\section*{Isoperimetric bound on the gate-all-around scale length}

\textbf{Problem.} Show that among fully wrapped channels of equal cross-sectional area the round wire has the longest scale length. Evaluate the bound for an elliptical germanium wire with axes in the ratio two to one.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The body is a cylinder $\Omega\times(0,L)$ along $z$. Its cross-section $\Omega$ is a bounded, connected plane domain of area $A$ with a Lipschitz boundary, so corners are allowed.
\item The permittivity $\varepsilon$ of the body is uniform and isotropic.
\item The insulator thickness is set to zero and the gate covers the whole lateral surface. The potential $\phi$ there equals $V_g$, the gate voltage less a uniform flat-band voltage.
\item The mobile charge is set to zero (subthreshold model). The fixed charge density $\rho$ is independent of $z$ and of the bias.
\item The end faces $z=0$ and $z=L$ are held at the potentials $V_s$ and $V_d$, which include the built-in potentials.
\end{enumerate}

The scale length $\lambda$ is defined by the factor $e^{-z/\lambda}$ of the most slowly decaying disturbance that an end face sends into the channel. The symbol $\nabla$ denotes the gradient in the $(x,y)$ plane, and $j_{0,1}=2.4048$ is the first positive zero of the Bessel function $J_0$.

\subsection*{Step 1. The scale length as an eigenvalue}

Write $\phi=V_0(x,y)+\psi(x,y,z)$, where the long-channel potential $V_0$ solves $\varepsilon\nabla^2V_0=-\rho$ with $V_0=V_g$ on $\partial\Omega$. Subtracting this equation from Poisson's equation leaves
\begin{equation}
\nabla^2\psi+\frac{\partial^2\psi}{\partial z^2}=0,\qquad \psi=0\ \text{on the lateral surface}.
\label{eq:laplace}
\end{equation}
Neither $\varepsilon$ nor $\rho$ appears in \eqref{eq:laplace}. Introduce the transverse modes
\begin{equation}
-\nabla^2u_i=k_i^2u_i\ \text{in }\Omega,\qquad u_i=0\ \text{on }\partial\Omega .
\label{eq:modes}
\end{equation}
By the spectral theorem for the Dirichlet Laplacian on a bounded connected domain, the $u_i$ can be chosen as a complete orthonormal set, with $0<k_1<k_2\le\dots$ and $u_1>0$ inside $\Omega$.

Inserting $\psi=\sum_i c_i(z)u_i$ into \eqref{eq:laplace} gives $c_i''=k_i^2c_i$. Let $s_i$ and $d_i$ be the expansion coefficients of the end values $V_s-V_0$ and $V_d-V_0$. Then
\begin{equation}
\psi=\sum_i u_i(x,y)\,\frac{s_i\sinh k_i(L-z)+d_i\sinh k_iz}{\sinh k_iL}.
\end{equation}
The slowest decay belongs to $k_1$, so
\begin{equation}
\lambda=1/k_1 .
\end{equation}
The drain potential enters through $d_i$, with $\partial d_i/\partial V_d=\beta_i=\int_\Omega u_i\,dA$. At mid-channel, therefore,
\begin{equation}
\left.\frac{\partial\phi}{\partial V_d}\right|_{z=L/2}
=\sum_i\frac{\beta_iu_i}{2\cosh(k_iL/2)}
\sim\beta_1u_1\,e^{-L/2\lambda}\qquad(L\to\infty),
\label{eq:drain}
\end{equation}
where $\beta_1>0$ because $u_1>0$. A longer $\lambda$ thus means that the influence of the drain falls more slowly with gate length.

\subsection*{Step 2. Variational form}

Let $v=\sum_iv_iu_i$ be a nonzero function that vanishes on $\partial\Omega$ and has a square-integrable gradient. Green's identity and \eqref{eq:modes} give $\int|\nabla v|^2dA=\sum_ik_i^2v_i^2\ge k_1^2\sum_iv_i^2$. This is Rayleigh's principle,
\begin{equation}
k_1^2\le\frac{\int_\Omega|\nabla v|^2\,dA}{\int_\Omega v^2\,dA},
\label{eq:rayleigh}
\end{equation}
with equality for $v=u_1$.

\subsection*{Step 3. An inequality on each level curve}

Put $u=u_1$ and let $M$ be its maximum. For $0<t<M$ let $\mu(t)$ be the area of the region $u>t$, and $P(t)$ the length of its boundary, the curve $u=t$.

As a solution of \eqref{eq:modes}, $u$ is real analytic inside $\Omega$, and it is not constant. Each level set therefore has zero area, and so has the set where $\nabla u=0$. Since $u$ is continuous and $\Omega$ is connected, $\mu$ falls continuously and strictly from $A$ to $0$. By Sard's theorem the level curve is smooth, with $\nabla u\ne0$ on it, for almost every $t$. The relations below hold for almost every $t$.

The strip between the levels $t$ and $t+dt$ has local width $dt/|\nabla u|$. With arc length $s$, the coarea formula accordingly gives
\begin{equation}
-\mu'(t)=\oint_{u=t}\frac{ds}{|\nabla u|},\qquad
\int_\Omega|\nabla u|^2\,dA=\int_0^MG(t)\,dt,\qquad
G(t)=\oint_{u=t}|\nabla u|\,ds .
\label{eq:coarea}
\end{equation}
The Cauchy--Schwarz inequality, applied to $|\nabla u|^{1/2}$ and $|\nabla u|^{-1/2}$ along the curve, yields
\begin{equation}
P^2=\left(\oint_{u=t}ds\right)^2\le G\,(-\mu').
\end{equation}
The isoperimetric theorem states that a bounded plane region with smooth boundary obeys $P^2\ge4\pi\mu$, with equality if and only if it is a disc. Combining the two inequalities,
\begin{equation}
G\ge\frac{P^2}{-\mu'}\ge\frac{4\pi\mu}{-\mu'} .
\label{eq:level}
\end{equation}

\subsection*{Step 4. Rearrangement onto a disc}

Let $D$ be the disc of area $A$, with radius $R=\sqrt{A/\pi}$. Define a radial function $u^*$ on $D$ by
\begin{equation}
u^*\bigl(r(t)\bigr)=t,\qquad r(t)=\sqrt{\mu(t)/\pi}.
\end{equation}
It falls from $M$ at the centre to $0$ at $r=R$, and the region $u^*>t$ has the same area $\mu(t)$ as the region $u>t$.

\emph{The norm is unchanged.} Writing $u^2=\int_0^u2t\,dt$ and exchanging the order of integration gives
\begin{equation}
\int_\Omega u^2\,dA=\int_0^M2t\,\mu(t)\,dt=\int_D(u^*)^2\,dA .
\label{eq:norm}
\end{equation}

\emph{The gradient integral does not increase.} From $\mu'=2\pi rr'$ we have $|\nabla u^*|=1/|r'|=2\pi r/(-\mu')$, which is constant on each circle. The counterpart of $G$ for $u^*$ is then
\begin{equation}
G^*=2\pi r\,|\nabla u^*|=\frac{4\pi^2r^2}{-\mu'}=\frac{4\pi\mu}{-\mu'}\le G,
\label{eq:gstar}
\end{equation}
where the last step is \eqref{eq:level}.

To use $u^*$ as a trial function we must check its regularity. Gauss's theorem and \eqref{eq:modes} give $G=k_1^2\int_{u>t}u\,dA\le k_1^2M\pi r^2$. With \eqref{eq:gstar} this implies $1/|r'|\le k_1^2MR/2$, so the inverse $u^*$ of the monotone function $r(t)$ is Lipschitz continuous. It is therefore admissible in Rayleigh's principle on $D$, and the coarea formula applies to it. Integrating \eqref{eq:gstar} over $t$,
\begin{equation}
\int_D|\nabla u^*|^2\,dA=\int_0^MG^*\,dt\le\int_0^MG\,dt=\int_\Omega|\nabla u|^2\,dA .
\label{eq:energy}
\end{equation}

\subsection*{Step 5. The disc and the bound}

For a radial function $f$ on $D$, equation \eqref{eq:modes} reads $f''+f'/r+k^2f=0$. The solution regular at the centre is $J_0(kr)$, and it vanishes at $r=R$ for $k=j_{0,1}/R$. This mode is positive inside $D$. Every higher mode is orthogonal to the positive lowest mode and must change sign, so $J_0(j_{0,1}r/R)$ is the lowest mode.

Now use the equality case of \eqref{eq:rayleigh} on $\Omega$, then \eqref{eq:norm} and \eqref{eq:energy}, and finally \eqref{eq:rayleigh} on $D$:
\begin{equation}
k_1^2=\frac{\int_\Omega|\nabla u|^2\,dA}{\int_\Omega u^2\,dA}
\ge\frac{\int_D|\nabla u^*|^2\,dA}{\int_D(u^*)^2\,dA}
\ge\frac{j_{0,1}^2}{R^2}=\frac{\pi j_{0,1}^2}{A}.
\label{eq:chain}
\end{equation}
This is the Faber--Krahn inequality. With $\lambda=1/k_1$ it becomes, under premises 1 to 5,
\begin{equation}
\boxed{\;\lambda\le\lambda_\circ=\frac{1}{j_{0,1}}\sqrt{\frac{A}{\pi}}\;}
\label{eq:bound}
\end{equation}

\subsection*{Step 6. The case of equality}

The disc attains the bound by Step 5. Conversely, suppose that $\lambda=\lambda_\circ$. Both inequalities in \eqref{eq:chain} are then equalities, so $\int_0^M(G-G^*)\,dt=0$. The integrand is non-negative, hence $G=G^*$ for almost every $t$, and \eqref{eq:level} forces $P^2=4\pi\mu$. The region $u>t$ is therefore a disc for almost every $t$.

Take a sequence of such levels decreasing to zero. The discs are nested, and their union is $\Omega$ because $u>0$ throughout $\Omega$. A bounded union of an increasing sequence of discs is a disc. Equality in \eqref{eq:bound} thus holds if and only if the cross-section is circular.

For any other shape of the same area, $1/\lambda-1/\lambda_\circ>0$. By \eqref{eq:drain}, its mid-channel drain response divided by that of the round wire, each taken at a fixed interior point, is asymptotically proportional to
\begin{equation}
\exp\left[-\frac L2\left(\frac1\lambda-\frac1{\lambda_\circ}\right)\right]\longrightarrow0\qquad(L\to\infty).
\end{equation}
In this sense the round wire has the weakest electrostatic control at equal area.

\subsection*{Numerical illustration: elliptical germanium wire}

Take a germanium wire, modelled by premises 1 to 5, with semi-axes $a=8$~nm and $b=4$~nm. Its static dielectric constant (compiled value 16.2, Ioffe Institute) enters $V_0$ but, by \eqref{eq:laplace}, not $\lambda$. The area is $A=\pi ab=101$~nm$^2$, the round wire of equal area has $R=\sqrt{ab}=5.66$~nm, and \eqref{eq:bound} gives
\begin{equation}
\lambda<\lambda_\circ=2.352\ \text{nm}.
\end{equation}

To calculate $\lambda$ itself, minimise \eqref{eq:rayleigh} over a finite set of functions (the Ritz method). Put $\xi=x/a$, $\eta=y/b$ and $w=1-\xi^2-\eta^2$, and take the $N^2$ functions
\begin{equation}
f_{mn}=w\,\xi^{2m}\eta^{2n},\qquad 0\le m,n<N,
\end{equation}
which vanish on the ellipse. The Jacobian $ab$ cancels in the quotient, and the integrals over the unit disc follow from Dirichlet's formula
\begin{equation}
\int w^\ell\xi^{2p}\eta^{2q}\,d\xi\,d\eta=\frac{\ell!\,\Gamma(p+\frac12)\Gamma(q+\frac12)}{\Gamma(p+q+\ell+2)} .
\end{equation}
For a pair $f_{mn}$, $f_{m'n'}$ set $p=m+m'$, $q=n+n'$ and $g=\Gamma(p+\frac12)\Gamma(q+\frac12)/\Gamma(p+q+3)$. The product of their $\xi$ derivatives is
\begin{equation}
4\eta^{2q}\left(mm'w^2\xi^{2p-2}-p\,w\,\xi^{2p}+\xi^{2p+2}\right),
\end{equation}
whose integral is $2g\left[\frac{8mm'}{2p-1}-2p+(2p+1)\right]$. The $\eta$ derivatives give the same expression with $n,n',q$ in place of $m,m',p$. The matrices of the numerator and denominator of \eqref{eq:rayleigh} are thus
\begin{equation}
K=\frac{2g}{a^2}\left(1+\frac{8mm'}{2p-1}\right)+\frac{2g}{b^2}\left(1+\frac{8nn'}{2q-1}\right),\qquad
S=\frac{2g}{p+q+3}.
\end{equation}
The minimum of the quotient is the smallest root $k^2$ of $\det(K-k^2S)=0$. By \eqref{eq:rayleigh}, $\lambda_N=1/k$ is a lower bound on $\lambda$, and it cannot decrease with $N$ because the trial spaces are nested. For $N=1$ the root is $k^2=3(a^{-2}+b^{-2})$. The first three values are
\begin{equation}
\lambda_1=2.066\ \text{nm},\qquad
\lambda_2=2.117\ \text{nm},\qquad
\lambda_3=2.118\ \text{nm}.
\end{equation}

An upper bound independent of \eqref{eq:bound} comes from the circumscribed rectangle, whose lowest mode is $\cos(\pi x/2a)\cos(\pi y/2b)$. The mode $u_1$ of the ellipse, continued by zero, is a trial function on that rectangle, so $k_1^2\ge(\pi^2/4)(a^{-2}+b^{-2})$. Hence $\lambda\le2.278$~nm, which lies below $\lambda_\circ$ and confirms the strict inequality.

The scale length falls away from that of the round wire as the ellipse is elongated at fixed area, as the plot of $\lambda_1$, $\lambda_3$ and the rectangle bound, each divided by $\lambda_\circ$, against $a/b$ shows. The true $\lambda$ lies between $\lambda_3$ and the lower of the two upper bounds. The isoperimetric bound is attained at $a/b=1$ and is the tighter one up to $a/b\approx1.78$; beyond this ratio, and so for the germanium wire, the rectangle gives the closer limit.

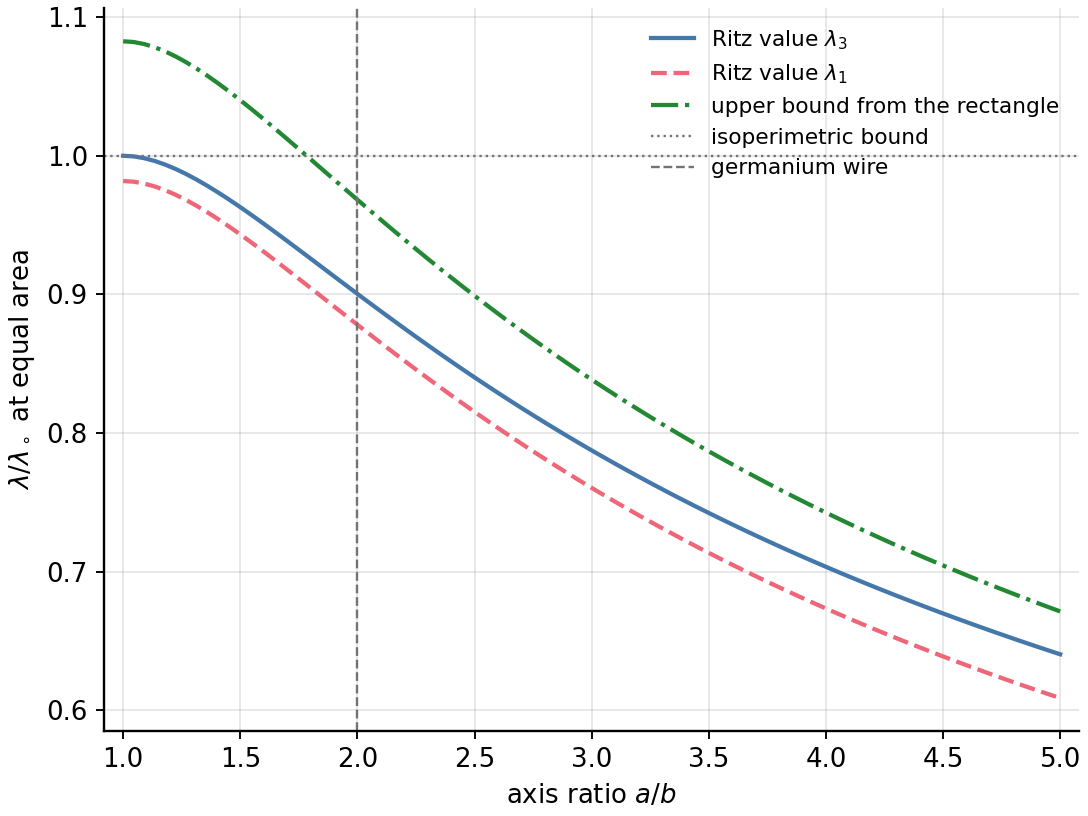

Taking $\lambda_3$ as the estimate of the scale length,
\begin{equation}
\lambda\approx2.12\ \text{nm},\qquad \lambda/\lambda_\circ\approx0.900.
\end{equation}
The scale length of the elliptical wire is 10.0\,\% shorter than that of the round wire of equal area. The exponent $L/2\lambda$ in \eqref{eq:drain} that the round wire has at a gate length of 20~nm is reached by the elliptical wire at 18.0~nm.